# Frantz–Mills factorisation: the assumption of additive denominators

## 1. Conventions

- Rayleigh–Schrödinger perturbation theory with $H=H_0+V$ and intermediate normalisation. $H_0$ is diagonal in a basis of determinants, and the reference $|0\rangle$ is non-degenerate.
- A denominator $D$ is an excitation energy of $H_0$ and is taken to be positive. Each intermediate state contributes $-1/D$. The signs are common to all time orderings and are left out until section 4.
- A diagram has two disconnected parts: A with $m$ vertices and B with $n$ vertices.
- The parts act on disjoint sets of spin orbitals, and each vertex contains an even number of fermion operators. Vertices of A then commute with those of B. All orderings that keep the internal order of each part have the same numerator.
- Both parts are open: each stays excited after every one of its vertices. A denominator follows every vertex, including the last.

Let $D_{ij}$ be the denominator after $i$ vertices of A and $j$ vertices of B have acted. The parts taken separately have the denominators $a_i=D_{i0}$ and $b_j=D_{0j}$, and the strings

$$P_i=\frac{1}{a_1a_2\cdots a_i},\qquad Q_j=\frac{1}{b_1b_2\cdots b_j},\qquad P_0=Q_0=1 .$$

A relative time ordering is a path on the grid from $(0,0)$ to $(m,n)$, each step raising $i$ or $j$ by one. Let $S_{mn}$ be the sum, over all $\binom{m+n}{m}$ paths, of the product of the factors $1/D_{ij}$ met after each step.

**The assumption examined here** is additivity:

$$D_{ij}=a_i+b_j. \tag{1}$$

It holds for a one-electron $H_0$, such as the Fock operator of the Møller–Plesset partition. There $D_{ij}$ is a sum of particle energies minus a sum of hole energies, and each particle or hole belongs to one of the two parts.

## 2. Where additivity enters

**Theorem (Frantz–Mills).** Under (1), $S_{mn}=P_mQ_n$.

With one vertex in each part there are two orderings:

$$S_{11}=\frac{1}{a(a+b)}+\frac{1}{b(a+b)}=\frac{a+b}{ab}\cdot\frac{1}{a+b}=\frac{1}{ab}.$$

For the general case, sort the paths by their last vertex, which belongs either to A or to B:

$$S_{ij}=\frac{S_{i-1,j}+S_{i,j-1}}{D_{ij}},\qquad S_{i0}=P_i,\qquad S_{0j}=Q_j. \tag{2}$$

Equation (2) does not use (1). Now apply induction on the number of vertices $i+j$. Suppose that both terms in the numerator factorise. Since $P_{i-1}=a_iP_i$ and $Q_{j-1}=b_jQ_j$,

$$S_{ij}=\frac{P_{i-1}Q_j+P_iQ_{j-1}}{D_{ij}}=P_iQ_j\,\frac{a_i+b_j}{D_{ij}}. \tag{3}$$

Additivity enters at this point: it sets the last fraction to one and closes the induction.

Conversely, if $S_{ij}=P_iQ_j$ at every grid point, (3) forces $D_{ij}=a_i+b_j$. Additivity is thus necessary and sufficient for factorisation on the whole grid.

## 3. Dropping additivity

Write

$$D_{ij}=a_i+b_j+\delta_{ij},\qquad x_{ij}=\frac{\delta_{ij}}{a_i+b_j}.$$

The shift $\delta_{ij}$ is the interaction, within $H_0$, between the two excitations. By the definition of $a_i$ and $b_j$ it vanishes on the edges $i=0$ and $j=0$.

Define the ratio $F_{ij}=S_{ij}/(P_iQ_j)$, which is one on the edges. Division of (2) by $P_iQ_j$ gives

$$F_{ij}=\frac{1}{1+x_{ij}}\left[\frac{a_i}{a_i+b_j}F_{i-1,j}+\frac{b_j}{a_i+b_j}F_{i,j-1}\right]. \tag{4}$$

The two weights in the bracket are positive and add up to one. They define a random walk that starts at $(m,n)$, lowers $i$ with probability $a_i/(a_i+b_j)$, lowers $j$ otherwise, and stops on reaching an edge. Iteration of (4) gives an average over these walks:

$$F_{mn}=\left\langle\prod_{(i,j)\in\text{walk}}\frac{1}{1+x_{ij}}\right\rangle. \tag{5}$$

The product runs over the visited points with $i,j\ge1$. Let $W_{ij}$ be the probability that the walk visits $(i,j)$. Expansion of (5) gives the **first correction**:

$$S_{mn}=P_mQ_n\left[1-\sum_{i=1}^{m}\sum_{j=1}^{n}W_{ij}\,\frac{\delta_{ij}}{a_i+b_j}+O(x^2)\right]. \tag{6}$$

Example: for $m=2$, $n=1$ one has $W_{21}=1$ and $W_{11}=a_2/(a_2+b_1)$, so

$$F_{21}=1-\frac{\delta_{21}}{a_2+b_1}-\frac{a_2}{a_2+b_1}\,\frac{\delta_{11}}{a_1+b_1}+O(x^2).$$

A walk visits at most $m+n-1$ points off the edges. If all $|x_{ij}|\le\eta<1$, equation (5) therefore gives

$$(1+\eta)^{-(m+n-1)}\le F_{mn}\le(1-\eta)^{-(m+n-1)} .$$

For one vertex in each part, with $x=\delta/(a+b)$,

$$S_{11}=\frac{1}{ab}\,\frac{1}{1+x}=\frac{1}{ab}\left[1-x+\frac{x^2}{1+x}\right]. \tag{7}$$

The term $-x$ is the first correction, and the last term is the whole remainder. A repulsive shift, $\delta>0$, makes the sum over orderings smaller than the product of the strings.

## 4. Two bond-pair excitations

Give each bond $X$ a bonding orbital $\sigma_X$ and an antibonding orbital $\sigma_X^*$, all real and orthonormal. A bond-pair excitation is $\sigma_X^2\to\sigma_X^{*2}$.

**Premise:** $H$ is projected onto the closed-shell determinants in which each bond is either $\sigma^2$ or $\sigma^{*2}$.

For two bonds the basis is $|0\rangle,|A\rangle,|B\rangle,|AB\rangle$. By the Slater–Condon rules, a pair excitation has the matrix element $v_X=K_{\sigma_X\sigma_X^*}$, an exchange integral, whatever the state of the other bond. Determinants that differ in four spin orbitals are not coupled. With the reference energy as zero,

$$H=\begin{pmatrix}0&v_A&v_B&0\\ v_A&a&0&v_B\\ v_B&0&b&v_A\\ 0&v_B&v_A&a+b+\delta\end{pmatrix}.$$

Take the Epstein–Nesbet partition: $H_0$ is the diagonal of this matrix and $V$ is the rest. This $H_0$ contains two-electron terms, so (1) is no longer assured.

**The shift.** The two-electron energy of a closed-shell determinant is $\sum_{kl}G_{kl}$ over the occupied orbitals, where $G_{kl}=2J_{kl}-K_{kl}$ and $J$ is the Coulomb integral. In the combination of diagonal elements $\delta=H_{AB}-H_A-H_B+H_{\rm ref}$, every term that does not involve both bonds cancels:

$$\delta=2\left[G_{\sigma_A^*\sigma_B^*}-G_{\sigma_A^*\sigma_B}-G_{\sigma_A\sigma_B^*}+G_{\sigma_A\sigma_B}\right]. \tag{8}$$

**Amplitudes.** The first-order coefficients are $t_A=-v_A/a$ and $t_B=-v_B/b$. The second-order coefficient of $|AB\rangle$ is the sum over the two orderings, $c_{AB}=v_Av_BS_{11}$. By (7),

$$c_{AB}-t_At_B=-t_At_B\,\frac{x}{1+x}. \tag{9}$$

For $\delta=0$ the quadruple excitation is the product of the two doubles, as generated by $\tfrac12T_2^2$ in a cluster expansion. For $\delta\ne0$, equation (9) is a connected quadruple amplitude at second order in $V$.

**Energy.** Let $R_0=-\sum_{k\ne0}|k\rangle\langle k|/D_k$. Since $V$ has no diagonal elements,

$$E^{(2)}=\langle VR_0V\rangle=-\frac{v_A^2}{a}-\frac{v_B^2}{b},$$

$$E^{(4)}=\langle VR_0VR_0VR_0V\rangle-E^{(2)}\langle VR_0^2V\rangle ,$$

with expectation values taken in $|0\rangle$. Collect the terms proportional to $v_A^2v_B^2$.

- The first term of $E^{(4)}$ has four paths through $|AB\rangle$, two up times two down. They give $-v_A^2v_B^2\,(1/a+1/b)^2/(a+b+\delta)$.
- The second, the renormalisation term, gives $+v_A^2v_B^2\,(a+b)/(a^2b^2)$.

Their sum is

$$E_{AB}^{(4)}=t_A^2t_B^2\,(a+b)\left[1-\frac{1}{1+x}\right]=\frac{t_A^2t_B^2\,\delta}{1+x}. \tag{10}$$

With additive denominators the two terms cancel; this is the cancellation of the unlinked fourth-order diagrams. Without additivity a fraction $x/(1+x)$ of the renormalisation term survives. To first order in the shift the residue is $t_A^2t_B^2\,\delta$: the leading-order probability that both bonds are excited, times their interaction.

**Change of partition.** Let $N_X$ be one if bond $X$ is excited and zero otherwise. Move $\delta N_AN_B$ from $H_0$ into $V$. The denominators are then additive, and the theorem gives $c_{AB}=t_At_B$ at second order.

At third order the new vertex acts once on $|AB\rangle$ and adds $-t_At_B\,\delta/(a+b)$. This is the first correction in (7). Repeated insertions form a geometric series, which sums to $1/(1+x)$ for $|x|<1$. The failure of factorisation in one partition is thus a series of connected diagrams in the other.

## 5. A model of the four bonds of CH₄

**Premises.**

- Four equal bonds point to the corners of a tetrahedron, so the cosine of the angle between two bonds is $-1/3$.
- Each bond has two orthonormal site orbitals: a carbon hybrid $h$ centred at a distance $d$ from the carbon nucleus, and a hydrogen orbital $s$ at a distance $L$.
- Each site carries a core charge $+e$. Each bond holds two electrons, which hop within it with the matrix element $-\beta$. There is no hopping between bonds.
- Differential overlap is set to zero. Two elementary charges of like sign on sites a distance $r$ apart have the energy

$$\gamma(r)=\frac{e^2}{4\pi\varepsilon_0\sqrt{r^2+\rho^2}} .$$

For one electron let $\tau=+1$ on $h$ and $\tau=-1$ on $s$. For a bond define $q=(\tau_1+\tau_2)/2$. The net charges of its sites are then $-eq$ on $h$ and $+eq$ on $s$. Let $\Theta$ be the sum, over the two electrons, of the operator that interchanges $h$ and $s$. Up to a constant,

$$H=\sum_X\left(-\beta\,\Theta_X-\Delta\,q_X+u\,q_X^2\right)+\Gamma\sum_{X<Y}q_Xq_Y .$$

Here $\Delta$ is the site energy of $s$ minus that of $h$. The cost of putting both electrons on one site is $u=\gamma(0)-\gamma(L-d)$. The four site–site interactions between two bonds combine to

$$\Gamma=\gamma(r_{hh})+\gamma(r_{ss})-2\gamma(r_{hs}),$$

$$r_{hh}^2=\tfrac83d^2,\qquad r_{ss}^2=\tfrac83L^2,\qquad r_{hs}^2=d^2+L^2+\tfrac23dL .$$

**Orbitals.** Take $\sigma=h\cos\theta+s\sin\theta$ and $\sigma^*=-h\sin\theta+s\cos\theta$. Define the polarity $p=\cos2\theta$ and $\kappa=\sin2\theta=\sqrt{1-p^2}$.

The expectation value of $\tau$ is $p$ in $\sigma$ and $-p$ in $\sigma^*$, and its off-diagonal element is $-\kappa$. With $q^2=(1+\tau_1\tau_2)/2$ the pair matrix elements follow:

| Operator | In $\sigma^2$ | In $\sigma^{*2}$ | Between the two |
|---|---|---|---|
| $q$ | $p$ | $-p$ | $0$ |
| $q^2$ | $(1+p^2)/2$ | $(1+p^2)/2$ | $\kappa^2/2$ |
| $\Theta$ | $2\kappa$ | $-2\kappa$ | $0$ |

The reference energy per bond is $-2\beta\kappa-\Delta p+\tfrac12u(1+p^2)+\tfrac32\Gamma p^2$. Making it stationary in $p$ gives the Hartree–Fock condition

$$\Delta=p\left(\frac{2\beta}{\kappa}+u+3\Gamma\right).$$

We choose $p$ and let this relation fix $\Delta$.

**Matrix elements.** Exciting one bond costs $4\beta\kappa+2\Delta p-6\Gamma p^2$, where the last term comes from its three neighbours. Each excitation changes $\langle q\rangle$ by $-2p$, so two excitations interact with the energy $\Gamma(-2p)^2$. After $\Delta$ is eliminated,

$$a=b=\frac{4\beta}{\kappa}+2up^2,\qquad v=\frac{u\kappa^2}{2},\qquad \delta=4\Gamma p^2. \tag{11}$$

The same $\delta$ follows from (8), since exchange integrals between different bonds vanish in the model. The parameter of the correction is

$$x=\frac{\delta}{2a}=\frac{\Gamma p^2\kappa}{2\beta+up^2\kappa}. \tag{12}$$

It vanishes for non-polar bonds, whose pair excitation leaves the mean site charges unchanged. For small polarity it grows as $\Gamma p^2/(2\beta)$.

## 6. Size of the correction

The assumed parameters are $L$ = 1.1 Å, $d$ = 0.3 Å, $\rho$ = 1.0 Å, $\beta$ = 5 eV and $p$ = 0.2. All results below belong to this model.

| Quantity | Value |
|---|---|
| $u$ | 3.16 eV |
| $\Gamma$ | 1.79 eV |
| $\Delta$ | 3.75 eV |
| Pair excitation energy $a$ | 20.7 eV |
| Coupling $v$ | 1.51 eV |
| Amplitude $t=-v/a$ | −0.0733 |
| Shift $\delta$ | 0.287 eV |
| $x=\delta/(2a)$ | 0.00694 |

**Denominator sum.** Since $\Gamma>0$, the shift is repulsive. The first correction lowers the sum over orderings by 0.694 % of the factorised value. The remainder in (7) is 4.79 × 10⁻⁵ of that value. For a larger assumed polarity, $p$ = 0.4, equation (12) raises the first correction to 2.51 %.

**Amplitude.** At the original polarity the product $t^2$ is 0.00537. The connected part (9) is −3.70 × 10⁻⁵.

**Energy.** For one pair of bonds the renormalisation term is $2at^4$ = 1.19 meV. The residue (10) is 0.00822 meV, and its first-order form $t^4\delta$ is 0.00828 meV.

With four bonds, each vertex changes the state of one bond, and each bond must end in $\sigma^2$. A fourth-order term therefore involves at most two bonds, and the six pairs add:

$$\frac{6E_{AB}^{(4)}}{|E^{(2)}|}=\frac{3t^2x}{1+x},\qquad E^{(2)}=-\frac{4v^2}{a}. \tag{13}$$

The total residue is 0.0493 meV against a second-order energy of −0.444 eV, a fraction of 1.11 × 10⁻⁴. The relative effect on the energy is smaller than that on the denominator sum by the factor $3t^2$.

**Comparison with diagonalisation.** The projected four-bond Hamiltonian has 16 states. At $\delta=0$ it separates into four two-level problems. Each has the ground-state energy $\epsilon=\tfrac12\left(a-\sqrt{a^2+4v^2}\right)$ and the excited-pair weight

$$\nu=\frac12\left(1-\frac{a}{\sqrt{a^2+4v^2}}\right)=t^2-3t^4+O(t^6).$$

The shift enters as $\delta\sum_{X<Y}N_XN_Y$. By the Hellmann–Feynman theorem, applied to the non-degenerate product ground state,

$$E-4\epsilon=6\nu^2\delta+O(\delta^2),\qquad 6\nu^2\delta=6t^4\delta\left[1-6t^2+O(t^4)\right].$$

The value of $6\nu^2\delta$ is 0.0481 meV. Numerical diagonalisation gives $E-4\epsilon$ = 0.0478 meV. This lies 3.17 % below the fourth-order residue $6E_{AB}^{(4)}$, close to the $6t^2$ = 3.22 % that comes from the next order in $v$.

The plot below follows the total residue $6E_{AB}^{(4)}$, its first-order form $6t^4\delta$ and the diagonalisation result $E-4\epsilon$ as functions of the polarity, with $L$, $d$, $\rho$ and $\beta$ = 5 eV held fixed and $\Delta$ set by the Hartree–Fock condition. All three vanish for non-polar bonds, rise at first with $\delta=4\Gamma p^2$, and pass through a maximum, because the coupling $v=u\kappa^2/2$ weakens and $t^4$ falls as the bonds become more polar. The fourth-order residue stays close to the diagonalisation result throughout and lies slightly above it.

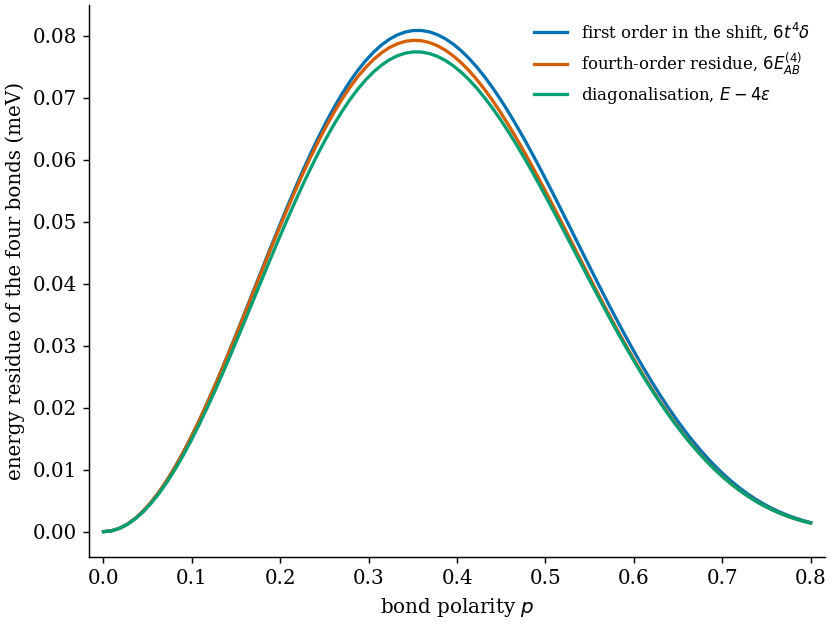

